# Equivalent states in the mean-field Potts transition: a misaligned $[1\,1\,1]$ stress

**Problem.** Consider the $q$-state Potts model $H=-J\sum_{\langle ij\rangle}\delta(s_i,s_j)$ with $J>0$ and $q>2$. Each site has $z$ neighbours, and each pair is counted once. The usual mean-field result assumes that all $q$ states have the same energy. Drop this assumption by adding $-h\sum_i\delta(s_i,1)$ with $h\ge0$.

(a) Reduce the mean-field free energy to a function of one variable.

(b) Recover the transition at $h=0$ and show where the assumption enters.

(c) Derive the leading corrections in $h$.

(d) Evaluate them for a three-state model of SrTiO₃ compressed along an axis slightly off $[1\,1\,1]$.

## (a) Reduction to one variable

In mean-field theory the sites are independent, and each is in state $\alpha$ with probability $x_\alpha$. With $w=zJ$ and Boltzmann's constant $k$, the free energy per site is

$$f=-\frac w2\sum_\alpha x_\alpha^2-hx_1+kT\sum_\alpha x_\alpha\ln x_\alpha ,\qquad \sum_\alpha x_\alpha=1. \tag{1}$$

At the global minimum $x_1$ is the largest probability, since otherwise an exchange of labels would lower $-hx_1$. For $h=0$ this is a choice of labels.

The remaining probabilities are equal. Stationarity gives them a common value of $kT\ln x-wx$, a concave function with its maximum at $x=kT/w$. If two of them differed, the larger one, $x_\beta$, would exceed $kT/w$, and so would $x_1$. A transfer of probability between states 1 and $\beta$ would then have curvature $kT/x_1+kT/x_\beta-2w<0$, which contradicts a minimum.

We therefore put $x_1=(1+m)/2$ and share the rest equally among the other states. The order parameter is

$$\psi=x_1-x_2=\frac{qm+q-2}{2(q-1)}.$$

Substitution in (1) gives

$$f=f_0-\frac{kT^*}{2}m^2-\frac b2m+kT\sum_\pm\frac{1\pm m}{2}\ln\frac{1\pm m}{2}, \tag{2}$$

where $f_0$ is independent of $m$ and

$$kT^*=\frac{qw}{4(q-1)},\qquad b=h+\frac{(q-2)w}{2(q-1)}-kT\ln(q-1).$$

The stationarity condition is

$$kT\operatorname{artanh}m=kT^*m+\frac b2. \tag{3}$$

Because $f(m)-f(-m)=-bm$, the global minimum has the sign of $b$. Equation (3) has one root of that sign, and it varies continuously while $b\ne0$. A jump therefore requires $b=0$, which fixes the transition temperature $T_c$. If $T_c<T^*$, two minima $\pm m_c$ coexist there, with

$$\frac{T_c}{T^*}=\frac{m_c}{\operatorname{artanh}m_c}. \tag{4}$$

On heating, $m$ jumps from $m_c$ to $-m_c$. The part of the entropy $-\partial f/\partial T$ that is odd in $m$ is $-\tfrac12km\ln(q-1)$. The order-parameter jump and the latent heat per site are thus

$$\Delta\psi=\frac{q\,m_c}{q-1},\qquad L=kT_c\,m_c\ln(q-1). \tag{5}$$

## (b) Equivalent states

For $h=0$, write $T_c=T_0$ and $m_c=m_0$. The condition $b=0$ gives

$$\frac{zJ}{kT_0}=\frac{2(q-1)\ln(q-1)}{q-2}.$$

Equation (4) is solved by $m_0=(q-2)/q$, for which $\operatorname{artanh}m_0=\tfrac12\ln(q-1)$. Then (5) yields

$$\Delta\psi_0=\frac{q-2}{q-1},\qquad L_0=\frac{zJ(q-2)^2}{2q(q-1)}.$$

The minimum at $-m_0$ is the disordered state $x_\alpha=1/q$. Its curvature along any transfer of probability is proportional to $qkT-w$, so it loses stability at the temperature $T_s$ given by $zJ/kT_s=q$.

**The assumption enters in two places.** It removes $h$ from $b$, which sets $T_0$ and through it $\Delta\psi_0$ and $L_0$. It also makes $\psi=0$ stationary at every temperature, which allows $T_s$ to be read from the curvature at that fixed point.

## (c) Corrections for $h>0$

**Transition temperature.** Since $b$ is linear in both $h$ and $T$, the condition $b=0$ gives, without expansion,

$$T_c=T_0(1+\eta),\qquad \eta=\frac{h}{kT_0\ln(q-1)}. \tag{6}$$

**Jump and latent heat.** The logarithmic derivative of (4) at $m_0$ is

$$\frac{d\ln T_c}{d\ln m_c}=1-\frac{m_0}{(1-m_0^2)\operatorname{artanh}m_0}=1-\frac{T_0}{T_s}.$$

Define $A=T_s/(T_0-T_s)$, which is positive because the coexisting minima at $T_0$ have positive curvature. Equations (5) and (6) then give

$$\frac{\Delta\psi}{\Delta\psi_0}=1-A\eta+O(\eta^2),\qquad \frac{L}{L_0}=1-(A-1)\eta+O(\eta^2). \tag{7}$$

**End of the transition.** By (4), $m_c$ falls to zero as $T_c$ reaches $T^*$. The first-order line ends at the critical field

$$h^*=k(T^*-T_0)\ln(q-1), \tag{8}$$

and the expansions (7) apply for $h\ll h^*$.

**Stability limit.** In terms of $\psi$, equation (3) reads

$$kT\ln\frac{1+(q-1)\psi}{1-\psi}=w\psi+h,$$

so $\psi=0$ is no longer a solution. Expansion for small $\psi$ gives

$$qk(T-T_s)\,\psi-\tfrac12q(q-2)kT\,\psi^2=h.$$

The weakly ordered minimum is the smaller root. It merges with the neighbouring maximum when the discriminant vanishes, that is, when $qk(T-T_s)^2=2(q-2)Th$. There $\psi$ is of order $h^{1/2}$, so the omitted cubic term is of order $h^{3/2}$. The stability limit moves to

$$\frac{T_{\rm sp}}{T_s}=1+\sqrt{\frac{2(q-2)h}{w}}+O(h/w). \tag{9}$$

Transfers among states $2,\dots,q$ cause no earlier instability, because $kT/x_2-w>0$ for $x_2<1/q$ and $T>T_s$. Without expansion, $T_{\rm sp}$ follows from (3) together with the condition of zero curvature, $T=T^*(1-m^2)$, at $m<0$.

## (d) SrTiO₃ under a tilted stress

**Model.** Take $q=3$ and one site per cell of volume $v=a^3$. In state $\alpha$ the cell has a tetragonal strain $e=\varepsilon(\mathbf u_\alpha\mathbf u_\alpha^{\mathsf T}-\tfrac13\mathbb 1)$, where $\mathbf u_\alpha$ is one of the three cubic axes and $\varepsilon>0$. We take $J$ to be independent of the stress direction and the elastic energy to be the same in all three states.

With tension counted positive, a compression $p$ along the unit vector $\mathbf n$ is the stress $\sigma=-p\,\mathbf n\mathbf n^{\mathsf T}$. It gives state $\alpha$ the energy

$$-v\,\sigma\!:\!e=pv\varepsilon\left(n_\alpha^2-\tfrac13\right).$$

For $\mathbf n$ along $[1\,1\,1]$ this vanishes in all three states, so the assumption of equivalent states is the assumption of an aligned stress. Now tilt the axis by an angle $\theta$ towards $[0\,1\,1]$:

$$\mathbf n=\frac{\cos\theta}{\sqrt3}(1,1,1)+\frac{\sin\theta}{\sqrt6}(-2,1,1).$$

States 2 and 3 stay degenerate, and state 1 lies below them by

$$h=pv\varepsilon\,(n_2^2-n_1^2)=pv\varepsilon\left(\sqrt2\sin\theta\cos\theta-\tfrac12\sin^2\theta\right). \tag{10}$$

**Inputs.** The lattice constant is $a$ = 3.905 Å (compiled room-temperature value, Zhang 2017). The load is $p$ = 200 MPa at a tilt of 2°. We assume $T_0$ = 100 K and $\varepsilon$ = 0.001, so the figures below belong to the model.

**Results.** For $q=3$ the coupling is $w=4kT_0\ln2$ = 23.9 meV, and $A=4\ln2/(3-4\ln2)$ = 12.2. Equation (10) gives $h$ = 0.00362 meV. This is 1.53 % of the critical field $h^*=w(\tfrac{3}{8}\ln 2-\tfrac{1}{4})$ = 0.237 meV.

| Quantity | Aligned value | Leading change, from (6), (7), (9) | Change without expansion |
|---|---|---|---|
| $T_c$ | 100 K | 0.0606 % | 0.0606 % |
| $\Delta\psi$ | 1/2 | −0.739 % | −0.742 % |
| $L$ | 1.99 meV | −0.679 % | −0.682 % |
| $T_{\rm sp}$ | 92.4 K | 1.74 % | 1.73 % |

Each leading change lies within 2 % of its unexpanded counterpart. The tilt raises the transition temperature by 0.0606 K, and it lowers the jump and the latent heat by fractions more than ten times the relative rise of $T_c$.

The stability limit, with its square-root dependence on $h$, has the largest relative change and rises by 1.59 K. The interval below the transition in which the high-temperature phase is metastable therefore narrows from 7.58 K to 6.05 K.

Finally, $n_2^2-n_1^2=(1-3n_1^2)/2\le\tfrac12$. At this load $h$ is thus at most 0.0372 meV, which is below $h^*$. The model's transition remains first order for every stress direction on the arc from $[1\,1\,1]$ to $[0\,1\,1]$.

The plot below shows $T_c$ and $T_{\rm sp}$ against $h$ for $q=3$ and $T_0$ = 100 K, with vertical lines at the fields that the load of 200 MPa produces at the given tilt and along $[0\,1\,1]$. The transition temperature rises linearly and the stability limit at first as $h^{1/2}$, so the metastable interval between them narrows until it closes at $h^*$ = 0.237 meV and $T^*$ = 104.0 K. The leading form (9) follows the unexpanded $T_{\rm sp}$ closely at small fields but lies above it as $h$ approaches $h^*$.

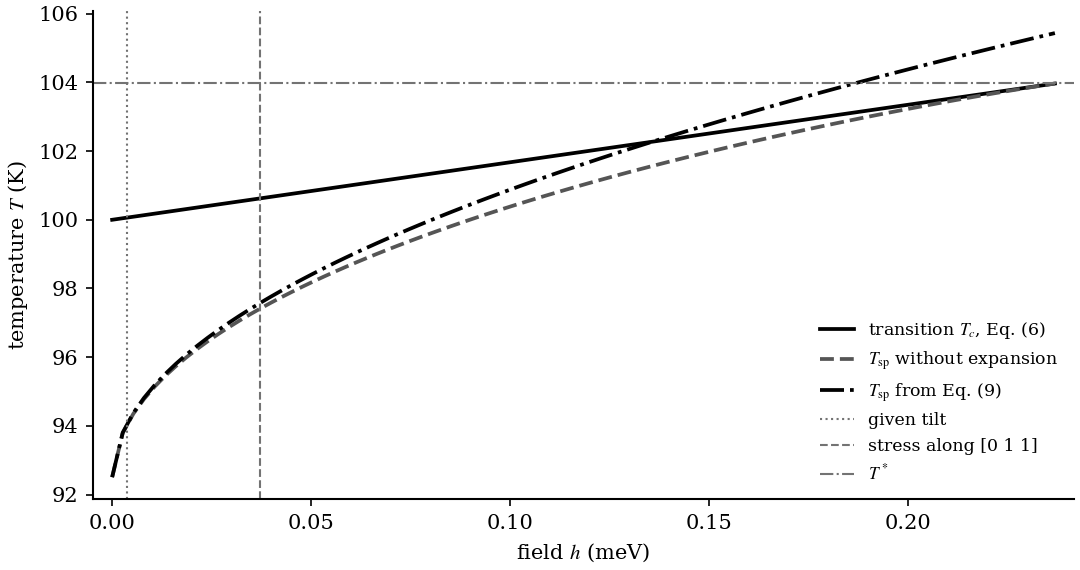

